# Segregation coefficient of a metal between silicon and an Al–Si melt

**Result.** A dilute metal M is shared by solid silicon and an Al–Si melt in equilibrium with it:

$$k\equiv\frac{C_L}{C_{Si}}=\frac{N_L\,a^*}{\gamma_L\,C_{eq}}$$

**Symbols**

- $C_L$, $C_{Si}$: metal atoms per volume of melt and of solid silicon.
- $N_L$: all atoms per volume of melt.
- $C_{eq}$: metal concentration in silicon that is in equilibrium with the silicide.
- $a^*$: metal activity in that silicide equilibrium.
- $\gamma_L$: activity coefficient of the metal in the melt at infinite dilution, on the mole-fraction scale.

**Conventions**

- Pure solid metal at the same temperature $T$ and pressure has activity 1. This reference serves both $a^*$ and $\gamma_L$.
- Pure solid silicon has activity 1.
- $k$ is melt over solid, so $k>1$ means that the metal is more concentrated in the melt.
- The silicide is taken as a disilicide, MSi$_2$.

## Route 1: chemical potentials

**Step 1. Melt.** The chemical potential per mole is $\mu=\mu^0+RT\ln a$. In the dilute melt the mole fraction is $x_L=C_L/N_L$, so

$$a_L=\gamma_L x_L=\frac{\gamma_L C_L}{N_L}.$$

**Step 2. Solid.** Henry's law for the dilute metal in silicon reads

$$a_S=h\,C_{Si},$$

with $h$ independent of concentration.

**Step 3. Fix $h$ with the silicide.** Silicon in equilibrium with MSi$_2$ holds $C_{eq}$ at activity $a^*$. Hence

$$a^*=h\,C_{eq},\qquad a_S=a^*\,\frac{C_{Si}}{C_{eq}}.$$

**Step 4. Let the melt and the wafer exchange metal.** Equilibrium requires $\mu_L=\mu_S$. The reference is shared, so $a_L=a_S$:

$$\frac{\gamma_L C_L}{N_L}=a^*\,\frac{C_{Si}}{C_{eq}}.$$

Division by $C_{Si}$ and by $\gamma_L/N_L$ gives

$$\frac{C_L}{C_{Si}}=\frac{N_L a^*}{\gamma_L C_{eq}}.\qquad\blacksquare$$

**Source of $a^*$.** For M + 2Si → MSi$_2$, let $\Delta G_f$ be the Gibbs energy of formation per mole of MSi$_2$ from the pure solids. Equilibrium requires

$$\mu_M+2\mu_{Si}=\mu_{MSi_2}.$$

The silicon is pure but for the dilute metal, so its activity is 1 at leading order. Then

$$RT\ln a^*=\Delta G_f,\qquad a^*=e^{\Delta G_f/RT}.$$

## Route 2: counting arrangements

This route starts from Boltzmann weights. It uses neither Henry's law nor equality of chemical potentials.

**Model**

- Silicon has $M$ equivalent interstitial sites, $\nu$ per volume. Each holds at most one metal atom.
- The melt has $B$ host atoms. Metal and host atoms share one set of sites.
- $g_S$ and $g_L$ are the Gibbs energies of adding one metal atom at a specified site of silicon and of the melt. They include vibrations and leave out the choice of site.
- Metal atoms do not interact.

Write $z_S=e^{-g_S/k_BT}$ and $z_L=e^{-g_L/k_BT}$.

**Step 1. Share $N$ atoms.** With $n$ atoms in the melt and $m=N-n$ in silicon, the weight is

$$w_n=\binom{B+n}{n}\binom{M}{m}z_L^{\,n}z_S^{\,m}.$$

Let $B,M\to\infty$ at fixed $N$ and fixed $B/M$. The two counts approach $B^n/n!$ and $M^m/m!$. With $u=Bz_L$ and $v=Mz_S$, the binomial theorem gives

$$Z=\sum_{n=0}^{N}\frac{u^n v^{N-n}}{n!\,(N-n)!}=\frac{(u+v)^N}{N!}.$$

The means follow:

$$\langle n\rangle=u\,\frac{\partial\ln Z}{\partial u}=\frac{Nu}{u+v},\qquad \langle m\rangle=\frac{Nv}{u+v}.$$

The volumes are $B/N_L$ and $M/\nu$, so

$$k=\frac{\langle n\rangle N_L/B}{\langle m\rangle\,\nu/M}=\frac{N_L}{\nu}\,e^{(g_S-g_L)/k_BT}.$$

It remains to replace $g_S$, $g_L$ and $\nu$ by $C_{eq}$, $\gamma_L$ and $a^*$.

**Step 2. Solubility.** Put silicon in contact with the silicide. Moving one metal atom into silicon removes one MSi$_2$ unit and returns two Si atoms to the crystal. The metal atom therefore leaves a store with Gibbs energy

$$g_D=g(\mathrm{MSi_2})-2g(\mathrm{Si})$$

per metal atom. $M$ is held fixed at leading order in dilution. With $q=e^{-(g_S-g_D)/k_BT}$,

$$\sum_{m=0}^{M}\binom{M}{m}q^m=(1+q)^M,\qquad \frac{\langle m\rangle}{M}=\frac{q}{1+q}.$$

For $q\ll1$ this gives

$$C_{eq}=\nu\,e^{(g_D-g_S)/k_BT}.$$

**Step 3. Activity coefficient.** Put the melt in contact with a metal store of Gibbs energy $g$ per atom. With $p=e^{(g-g_L)/k_BT}<1$,

$$\sum_{n=0}^{\infty}\binom{B+n}{n}p^n=(1-p)^{-(B+1)},\qquad \langle n\rangle=\frac{(B+1)\,p}{1-p}.$$

For $B\gg1$ the mole fraction is

$$x_L=\frac{\langle n\rangle}{B+\langle n\rangle}=p.$$

With $g_0$ the Gibbs energy per atom of pure metal, the store has activity $e^{(g-g_0)/k_BT}$. Hence

$$\gamma_L=\frac{e^{(g-g_0)/k_BT}}{p}=e^{(g_L-g_0)/k_BT}.$$

**Step 4. Silicide activity.** The same definition with $g=g_D$ gives

$$a^*=e^{(g_D-g_0)/k_BT}.$$

**Step 5. Combine.**

$$\frac{N_La^*}{\gamma_LC_{eq}}=\frac{N_L}{\nu}\,e^{[(g_D-g_0)-(g_L-g_0)-(g_D-g_S)]/k_BT}=\frac{N_L}{\nu}\,e^{(g_S-g_L)/k_BT}=k.\qquad\blacksquare$$

The terms $g_0$ and $g_D$ cancel. The choice of reference metal and the stability of the silicide thus leave $k$ unchanged when $g_S$, $g_L$, $\nu$ and $N_L$ are fixed.

## Numbers for a model wafer

A model wafer at 900 °C contains cobalt as the dilute metal. The silicide is assumed to be CoSi$_2$. The material parameters below are assumed, so the results belong to the model and not to real cobalt.

| Assumed parameter | Value |
|---|---|
| $\Delta G_f$ | −100 kJ/mol |
| $\gamma_L$ | 0.01 |
| $N_L$ | 5 × 10²² cm⁻³ |
| $C_{eq}$ | 10¹⁴ cm⁻³ |

**Coefficient.** At $T=$ 1173.15 K the silicide activity is $a^*=$ 3.53 × 10⁻⁵. The result gives $k=$ 1.76 × 10⁶.

**Dilution.** At silicide saturation the melt has metal mole fraction $a^*/\gamma_L=$ 0.00353, which is below 1/100.

**Count check.** Take $N=3$, an assumed site density $\nu=$ 5 × 10²² cm⁻³, and assumed sizes $B=$ 10⁶ and $M=$ 10¹². The full weights $w_n$, before the limit, give $k=$ 1.76 × 10⁶. The relative difference from the result is 2 × 10⁻⁶.

**Wafer balance.** A wafer of thickness $W=$ 200 µm starts with $C_0=$ 10¹³ cm⁻³. A metal-free melt layer of thickness $d=$ 10 µm covers one face. Both thicknesses stay fixed, and no metal leaves the pair. Conservation per area reads

$$C_0W=C_{Si}W+kC_{Si}d,\qquad \frac{C_{Si}}{C_0}=\frac{1}{1+kd/W}.$$

At equilibrium the retained fraction is 1.13 × 10⁻⁵, and $C_{Si}=$ 1.13 × 10⁸ cm⁻³. Since $C_{Si}<C_0<C_{eq}$, the metal activity lies below $a^*$, so CoSi$_2$ does not form at this equilibrium.

The plot below shows the retained fraction against $k$ for melt layers of 1, 10 and 100 µm on a wafer of fixed thickness $W=$ 200 µm. For $k\ll W/d$ nearly all the metal stays in the silicon, and for $k\gg W/d$ the retained fraction falls as $1/k$. The model wafer lies far inside the second regime for all three layers, where a thicker melt lowers the retained fraction in proportion to $1/d$.

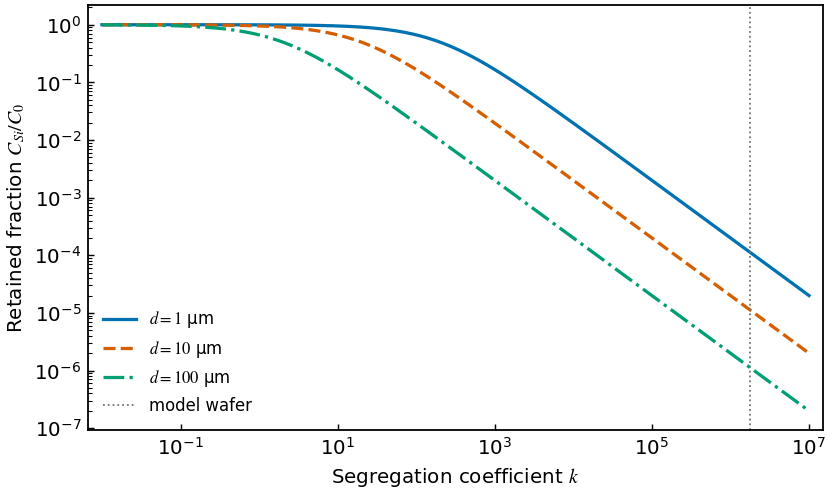

## What each route assumes

**Both routes**

- Temperature and pressure are uniform, and metal exchange reaches equilibrium.
- The metal is dilute in silicon and in the melt.
- $C_{eq}$, $a^*$ and $\gamma_L$ refer to the same temperature and pressure as $k$.
- $\gamma_L$ refers to the host composition of the melt that touches the wafer.

**Route 1**

- Henry's law holds in silicon from $C_{Si}$ up to $C_{eq}$.
- The factor $h$ is the same in the wafer and in the silicide equilibrium. If the metal is charged, this requires the same electron chemical potential in both cases.
- $\gamma_L$ keeps its infinite-dilution value at the actual $x_L$.
- No site type, site density or microscopic energy is needed.

**Route 2**

- Boltzmann weights apply to the listed arrangements.
- Dissolved metal atoms are neutral, isolated and on one type of interstitial site.
- One value of $g_L$ describes every melt site after averaging over the host atoms.
- Proportionality between activity and concentration follows from the counting at low occupancy; it is not a separate premise.